Joint silicon and carbon emission: limits and scaling of the oxidation rate

1. Model and dimensionless groups

Consider a planar interface at which SiC is converted to oxide, and let R be the oxide thickness formed per unit time. In the model the reaction emits Si and C interstitials. Each species slows the reaction by a factor of one minus its saturation, the ratio of its interfacial concentration to its solubility. R₀ is the rate at zero saturation, for the given temperature and interfacial oxidant concentration.

Let N be the number of SiC units consumed per unit oxide volume, and ν the number of Si interstitials emitted per unit consumed. We assume that these leave the interface with a flux vc, where c is their concentration and v a constant removal velocity, and that emission and removal balance: νNR = vc. With solubility c*, the Si saturation is c/c* = aR, where a = νN/(vc*). The same premises give a carbon saturation bR, so that

R = R₀(1 − aR)(1 − bR).  (1)

All results below hold for this steady state, with R₀, a and b positive and independent of R, and with both saturations below one.

The four quantities R, R₀, 1/a and 1/b are velocities and form three independent dimensionless groups. We choose r = R/R₀, x = aR₀ and y = bR₀, which gives

r = (1 − xr)(1 − yr).  (2)

Equation (2) is symmetric in x and y, so each result for one species has a counterpart for the other.

2. The physical root and its bounds

With S = 1 + x + y, Eq. (2) reads

xyr² − Sr + 1 = 0.  (3)

Its discriminant is D = S² − 4xy = 1 + 2(x + y) + (x − y)², which exceeds one. The left side of Eq. (3) equals 1 at r = 0, −1/x at r = 1/x and −1/y at r = 1/y. One positive root therefore lies below both 1/x and 1/y, and the other lies above both. The larger root makes both saturations exceed one and is excluded. Hence

r = (S − √D)/(2xy) = 2/(S + √D),
R = [S − √(S² − 4abR₀²)]/(2abR₀).  (4)

Dividing Eq. (3) by R gives

1/R = 1/R₀ + a + b − abR.  (5)

Because both saturations are below one, abR is smaller than both a and b. It follows that

1/R₀ + max(a, b) < 1/R < 1/R₀ + a + b.  (6)

To expand about the upper bound on 1/R, put q = xy/S². Then

r = 2/{S[1 + √(1 − 4q)]} = (1 + q + 2q² + …)/S.  (7)

Since D > 0 implies q < 1/4, this series converges for all positive x and y.

3. Small and large emission parameters

Vary y at fixed x. Equation (5) can be written 1/r = 1 + x + y(1 − xr). For small y we insert r = 1/(1 + x) on the right and invert:

r = [1/(1 + x)][1 − y/(1 + x)² + O(y²)].  (8)

Silicon emission thus reduces the relative first-order effect of carbon by the factor 1/(1 + x)².

For large y we write Eq. (2) as yr = 1 − r/(1 − xr) and iterate from r = 1/y:

r = 1/y − 1/y² + (1 − x)/y³ + O(1/y⁴).  (9)

The rate approaches 1/b, and silicon first enters in the third term.

The leading terms of Eqs. (8) and (9) cross at y = 1 + x. This value also separates their domains of convergence. Indeed, D = (y − x + 1)² + 4x vanishes at the complex points y = x − 1 ± 2i√x, and these branch points of r have modulus 1 + x. The series in y converges for y < 1 + x, and the series in 1/y for y > 1 + x. Exchanging x and y gives the two regimes of silicon emission, with their crossover at x = 1 + y.

4. Slow and fast interface reaction

Now vary R₀ at fixed a and b, so that x and y change in proportion. For small R₀, iterating r = 1 − (x + y)r + xyr² from r = 1 gives

r = 1 − (x + y) + (x² + 3xy + y²) + O(R₀³).  (10)

The two species act additively at first order and couple at second order.

For large R₀, take a ≥ b and define d = x − y and the distance from silicon saturation, δ = 1 − aR. Substituting r = (1 − δ)/x in Eq. (2) gives

1 = (d + 1)δ + yδ².  (11)

If a > b, both d and y grow in proportion to R₀, and iteration from δ = 1/d yields

aR = 1 − 1/d + x/d³ + O(1/R₀³).  (12)

The rate approaches the ceiling 1/a, while the carbon saturation tends to b/a. The asymptotes R = R₀ and R = 1/a cross at x = 1.

The convergence of these two series follows from the factorisation

D = [1 + (√a + √b)²R₀][1 + (√a − √b)²R₀].

Its zeros are the branch points in R₀. Series (10) converges for R₀ < 1/(√a + √b)², and series (12) for R₀ > 1/(√a − √b)². Between these values both diverge.

If a = b, Eq. (11) becomes 1 = δ + xδ², and the approach to the ceiling follows a different power:

aR = 1 − 1/√x + 1/(2x) + O(1/x^(3/2)).  (13)

To connect Eqs. (12) and (13), put δ = Δ/√x and d = z√x, and let x → ∞ at fixed z. Equation (11) reduces to Δ² + zΔ = 1, so that

Δ = [√(z² + 4) − z]/2.  (14)

For small z this is 1 − z/2 + …, and for large z it is 1/z − 1/z³ + …. The leading terms cross at z = 1, that is, at R₀ = a/(a − b)². When a − b ≪ a, there is consequently a window 1/a ≪ R₀ ≪ a/(a − b)² in which δ falls as 1/√R₀. Beyond this window δ falls as 1/R₀.

5. Which process controls the rate

Define weights by the differential

d ln R = w₀ d ln R₀ − w_Si d ln a − w_C d ln b.

Differentiating Eq. (5) and using 1/r − xyr = √D, which follows from Eq. (4), we obtain

w₀ = 1/√D,
w_Si = x(1 − yr)/√D = 1/2 + (x − y − 1)/(2√D),
w_C = y(1 − xr)/√D = 1/2 + (y − x − 1)/(2√D).  (15)

The weights are positive and sum to one, so at most one of them exceeds 1/2. We say that the corresponding process controls the rate. The interface reaction controls it for D < 4, silicon removal for x > 1 + y, and carbon removal for y > 1 + x. The last two boundaries coincide with the crossovers of Section 3. Elsewhere the control is mixed.

Along a line y = βx with fixed β < 1, the condition D = 4 places the end of interface control at

x₁ = 3/{1 + β + √[(1 + β)² + 3(1 − β)²]},

and silicon control begins at x₂ = 1/(1 − β).

6. Numbers for a C-face interface

Take a model C-face interface with aR₀ = 1 and bR₀ = 0.5. Then S = 2.50, D = 4.25 and r = 0.438, between the bounds 0.400 and 0.500 of Eq. (6). The saturations are aR = 0.438 and bR = 0.219. For an assumed R₀ = 0.01 nm/s, the model has a = 100 s/nm and b = 50 s/nm, and grows at R = 0.00438 nm/s.

The weights are w₀ = 0.485, w_Si = 0.379 and w_C = 0.136. None reaches 1/2, so the control is mixed. If R₀ is varied at these a and b, mixed control extends from x₁ = 0.928 to x₂ = 2.

The rate bends from R = R₀ toward the ceiling 1/a and lies well below both asymptotes in the range of mixed control between x₁ and x₂. The figure shows this by plotting aR from Eq. (4) against x = aR₀ at fixed b/a = 0.500, together with the bounds on the rate that follow from Eq. (6). The rate stays close to its lower bound when the interface reaction is slow and approaches its upper bound when the reaction is fast.

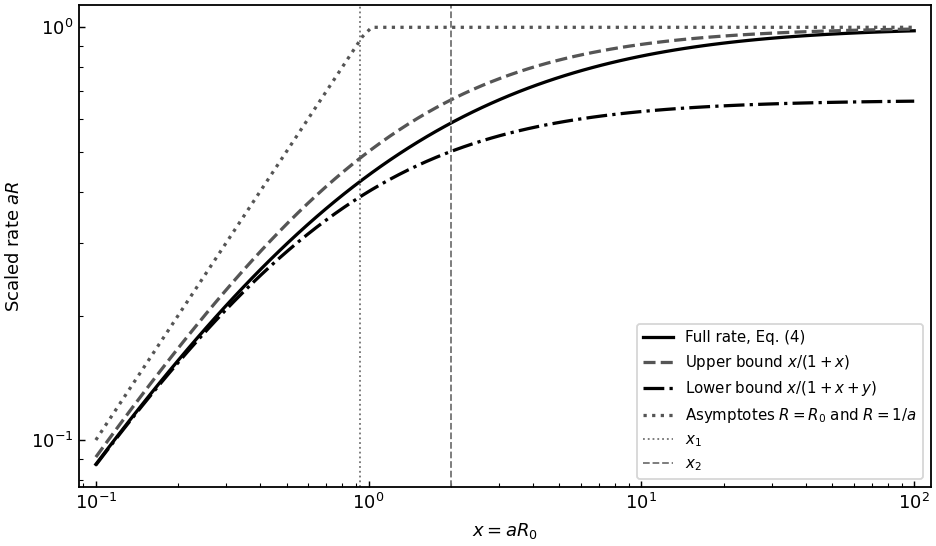

Series (10) converges for x < 0.343, and series (12) for x > 11.7, so both diverge at this interface. The series in q = 0.0800 converges, as do those in y and in x, because y < 1 + x and x < 1 + y. Their truncations compare with Eq. (4) as follows.

Truncation | r | Relative deviation
Eq. (7), first term | 0.4000 | −8.8 %
Eq. (7), two terms | 0.4320 | −1.5 %
Eq. (8), first order in y | 0.4375 | −0.22 %
Eq. (8) with x and y exchanged, first order in x | 0.3704 | −16 %

Of these four, the expansion in the carbon parameter comes closest. By Eq. (4), carbon emission lowers the rate by 12.3 % from the value R₀/(1 + x) set by silicon emission alone.